\section*{Reading a dose controller from two scatter values}

A laser-produced tin plasma source fires at 100 kHz. A point on the wafer collects 1000 pulses of equal weight while it crosses the exposure slit, which takes 10 ms. A controller trims each pulse according to the energies of the pulses before it. Two scatter values from the running loop will give both the gain of the controller and the noise of the plasma. At each stop marked \textbf{Predict}, write down your answer before reading on.

\subsection*{The data}

The following values are made for this exercise and rounded as readings are. All deviations are relative to the set value, and ``scatter'' means the root mean square deviation from it.

\begin{itemize}
\item Scatter of single pulses, from 100000 consecutive pulses: $\hat\sigma_1=$ 4.35 \%, rounded in steps of 0.01 \%.
\item Scatter of the slit dose, from 2000 adjacent, non-overlapping windows of $N=$ 1000 pulses: $\hat\sigma_N=$ 0.00784 \%, rounded in steps of 0.00001 \%.
\end{itemize}

The two values come from separate records, whose errors are treated as independent. The loop is closed in both. Wanted are the gain $g$ and the relative deviation $s$ that the pulses would have without control.

\subsection*{The model}

Let $x_n$ be the relative energy error of pulse $n$. It is the sum of plasma noise $w_n$ and a correction $u_n$:
\begin{equation}
x_n=w_n+u_n,\qquad u_{n+1}=u_n-g\,x_n,\qquad 0<g<2 .
\label{eq:loop}
\end{equation}
The noise is white, with mean zero and variance $s^2$. The energy sensor is taken as free of error, and the energy responds linearly to the correction. The loop has run long enough to be stationary.

\textbf{Predict.} The slit dose error is the average of $N$ values $x_n$. Must you know every correction $u_n$ inside the window to find it?

No. The second relation in \eqref{eq:loop} gives $x_n=(u_n-u_{n+1})/g$, so the sum telescopes:
\begin{equation}
d=\frac1N\sum_{n=1}^{N}x_n=\frac{u_1-u_{N+1}}{gN}.
\label{eq:tele}
\end{equation}
The dose error depends on the corrections at the two ends of the window alone.

\subsection*{From corrections to scatter}

Eliminating $x_n$ from \eqref{eq:loop} gives
\begin{equation}
u_{n+1}=(1-g)\,u_n-g\,w_n .
\end{equation}
Here $u_n$ depends on earlier noise and is uncorrelated with $w_n$. In the stationary state the variance $V$ of $u_n$ therefore satisfies $V=V(1-g)^2+g^2s^2$, and
\begin{equation}
V=\frac{g\,s^2}{2-g},\qquad \mathrm{Cov}(u_n,u_{n+k})=(1-g)^kV .
\label{eq:V}
\end{equation}

\textbf{Predict.} What is the variance of $u_1-u_{N+1}$?

It is twice the variance minus twice the covariance, $2\left[1-(1-g)^N\right]V$. Division by $(gN)^2$ gives the slit dose scatter
\begin{equation}
\sigma_N=\frac{s}{N}\sqrt{\frac{2\left[1-(1-g)^N\right]}{g(2-g)}} .
\label{eq:slit}
\end{equation}
Without control the errors $w_n$ average independently and the scatter is $s/\sqrt N$. For a window of one pulse, \eqref{eq:slit} becomes
\begin{equation}
\sigma_1=s\sqrt{\frac{2}{2-g}} .
\label{eq:pulse}
\end{equation}
This exceeds $s$: the controller steadies the dose and makes single pulses noisier, because each correction responds to noise that the next pulse does not repeat.

\subsection*{Inverting the model}

\textbf{Predict.} There are two readings and two unknowns. Which combination of the readings is free of $s$?

The ratio of the scatters is. From \eqref{eq:slit} and \eqref{eq:pulse},
\begin{equation}
Q\equiv\left(\frac{N\sigma_N}{\sigma_1}\right)^2=\frac{1-(1-g)^N}{g}=\sum_{k=0}^{N-1}a^k,\qquad a=1-g .
\label{eq:Q}
\end{equation}

Does one value of $Q$ belong to one gain? The derivative of the sum with respect to $a$ is
\begin{equation}
\frac{dQ}{da}=\frac{1-Na^{N-1}+(N-1)a^N}{(1-a)^2}.
\end{equation}
For $0\le a<1$ it is positive, as differentiating the sum term by term shows. For $-1<a<0$ and even $N$, the power $a^{N-1}$ is negative and $a^N$ is positive, so the derivative is positive again. With an even number of pulses, $Q$ rises steadily from 0 to $N$ as $a$ runs from $-1$ to 1, and each value between belongs to one gain.

The readings give $Q=$ 3.248. Try the solution with $(1-g)^N$ left out:
\begin{equation}
\hat g=\frac1Q=\left(\frac{\hat\sigma_1}{N\hat\sigma_N}\right)^2 .
\label{eq:ghat}
\end{equation}
This yields $\hat g=$ 0.308. At this gain $-\log_{10}(1-g)^N$ is 160, so the omitted power does not affect the printed digits. Equation \eqref{eq:pulse} then returns the noise:
\begin{equation}
\hat s=\hat\sigma_1\sqrt{1-\frac{\hat g}{2}} .
\label{eq:shat}
\end{equation}
The result is $\hat s=$ 4.001 \%.

\textbf{Predict.} Suppose $s$ had been measured with the controller off, and the slit scatter with it on. Would these two values fix $g$?

Not in general. For even $N$, \eqref{eq:slit} keeps its value when $g$ is replaced by $2-g$. The gains 0.308 and 1.692 would fit equally well. The single-pulse scatter \eqref{eq:pulse} lacks this symmetry and separates them.

\subsection*{How large are the errors of the readings?}

A scatter computed from a finite record has a statistical error. To find it, add the premise that the noise is Gaussian. Consider $M$ readings $z_j$ with mean zero, variance $\sigma^2$ and correlation $\rho_k$ at distance $k$. For jointly Gaussian variables of mean zero, Isserlis' theorem gives $\mathrm{Cov}(z_i^2,z_j^2)=2\,\mathrm{Cov}(z_i,z_j)^2$. To leading order in $1/M$, the mean square $m$ of the readings has
\begin{equation}
\frac{\mathrm{Var}(m)}{\sigma^4}=\frac2M\left(1+2\sum_{k\ge1}\rho_k^2\right).
\label{eq:ms}
\end{equation}

\textbf{Predict.} Neighbouring windows contain different pulses. Are their dose errors independent?

They are not. By \eqref{eq:tele} the correction that ends one window begins the next, and it enters the two doses with opposite signs. Write $q=(1-g)^N$. The covariance in \eqref{eq:V} gives
\begin{equation}
\rho_k=-\frac{1-q}{2}\,q^{\,k-1},\qquad
\sum_{k\ge1}\rho_k^2=\frac{1-q}{4(1+q)} .
\label{eq:rho}
\end{equation}
As $q\to0$, neighbours have correlation $-\frac12$ and windows further apart have none.

A small relative error of the root mean square is half that of the mean square. Its variance is therefore a quarter of \eqref{eq:ms}. Rounding in steps of $h$ adds $h^2/12$ to the variance of a reading if the rounding error is independent and uniform over one step. Together,
\begin{equation}
r^2=\frac{3+q}{4M(1+q)}+\frac{h^2}{12\,\sigma^2},
\label{eq:r}
\end{equation}
where $r$ is the relative standard uncertainty of a scatter reading. Single pulses are windows of length one, so for them $q=1-g$. With the estimated gain and the readings inserted, \eqref{eq:r} gives
\begin{itemize}
\item $r_1=$ 0.24 \% for the pulse scatter,
\item $r_N=$ 1.94 \% for the slit scatter.
\end{itemize}

\subsection*{Carrying the errors through}

Let $\delta_1$ and $\delta_N$ be the relative errors of $\hat\sigma_1$ and $\hat\sigma_N$. To first order, the logarithm of $Q$ changes by $2(\delta_N-\delta_1)$. Differentiating the logarithm of \eqref{eq:Q} gives
\begin{equation}
\frac{d\ln Q}{d\ln g}=-(1-\varepsilon),\qquad
\varepsilon=\frac{Ng(1-g)^{N-1}}{1-(1-g)^N},
\end{equation}
and hence
\begin{equation}
\frac{\delta g}{g}=\frac{2(\delta_1-\delta_N)}{1-\varepsilon} .
\label{eq:dg}
\end{equation}
Here $-\log_{10}\varepsilon$ is 157, and $\varepsilon$ is dropped from now on.

\textbf{Predict.} Which reading limits the knowledge of $g$? Both errors enter \eqref{eq:dg} with the same weight, so the one with the larger relative uncertainty does, and that is the slit scatter.

For the noise, the logarithm of \eqref{eq:shat} changes by
\begin{equation}
\frac{\delta s}{s}=\delta_1-\frac{\delta g}{2(2-g)}
=(1-\kappa)\,\delta_1+\kappa\,\delta_N,\qquad \kappa=\frac{g}{2-g}.
\label{eq:ds}
\end{equation}
Here $\kappa=$ 0.182, so the error of the slit reading is passed on to $s$ with a reduced weight. Independent errors add in squares:
\begin{equation}
\frac{u_g}{g}=2\sqrt{r_1^2+r_N^2},\qquad
\frac{u_s}{s}=\sqrt{(1-\kappa)^2r_1^2+\kappa^2r_N^2}.
\end{equation}
These are the standard uncertainties $u_g$ and $u_s$ of the two parameters. The inferred values are
\begin{itemize}
\item gain: $g=$ 0.308 $\pm$ 0.012,
\item pulse noise without control: $s=$ (4.001 $\pm$ 0.016) \%.
\end{itemize}

\textbf{Predict.} Are the errors of $g$ and $s$ themselves independent?

They share both readings. Multiplying \eqref{eq:dg} by \eqref{eq:ds} and averaging gives the covariance of the relative errors, $2[(1-\kappa)r_1^2-\kappa r_N^2]$. Dividing by the two relative uncertainties gives the correlation coefficient -0.80. The sign is negative: a slit reading that is too high lowers the inferred gain and raises the inferred noise. A forecast that uses both parameters must include this covariance.

\subsection*{What the parameters tell}

With the controller off, the inferred noise would give a slit dose scatter $\hat s/\sqrt N$ of 0.127 \%. The reading with the controller on is smaller by a factor of 16.1. Equation \eqref{eq:slit} explains this factor: with $(1-g)^N$ dropped it equals $\sqrt{Ng(2-g)/2}$, which grows as the square root of the number of pulses.

The plot below shows the scatter of the average over $N$ pulses with the controller on, from \eqref{eq:slit}, and off, both for the inferred noise $\hat s=$ 4.001 \% and the first also for the inferred gain $\hat g=$ 0.308. The controlled curve passes through the two readings from which these parameters were found. It starts slightly above the uncontrolled one, meets it at $N=2$ and then falls more steeply, in the end as $1/N$ instead of $1/\sqrt N$.

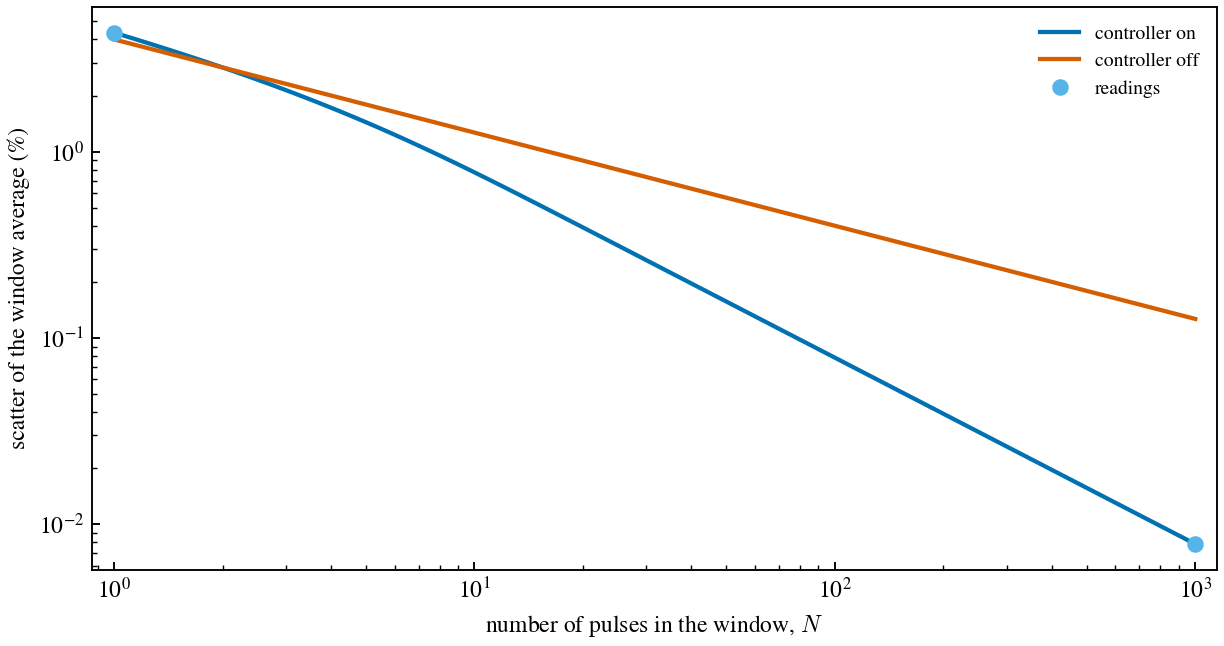

Now the answer can be uncovered. The readings were made from the assumed values $g=$ 0.3 and $s=$ 4 \%, then shifted slightly to imitate statistical error, and rounded. Both inferred parameters lie within one standard uncertainty of these values.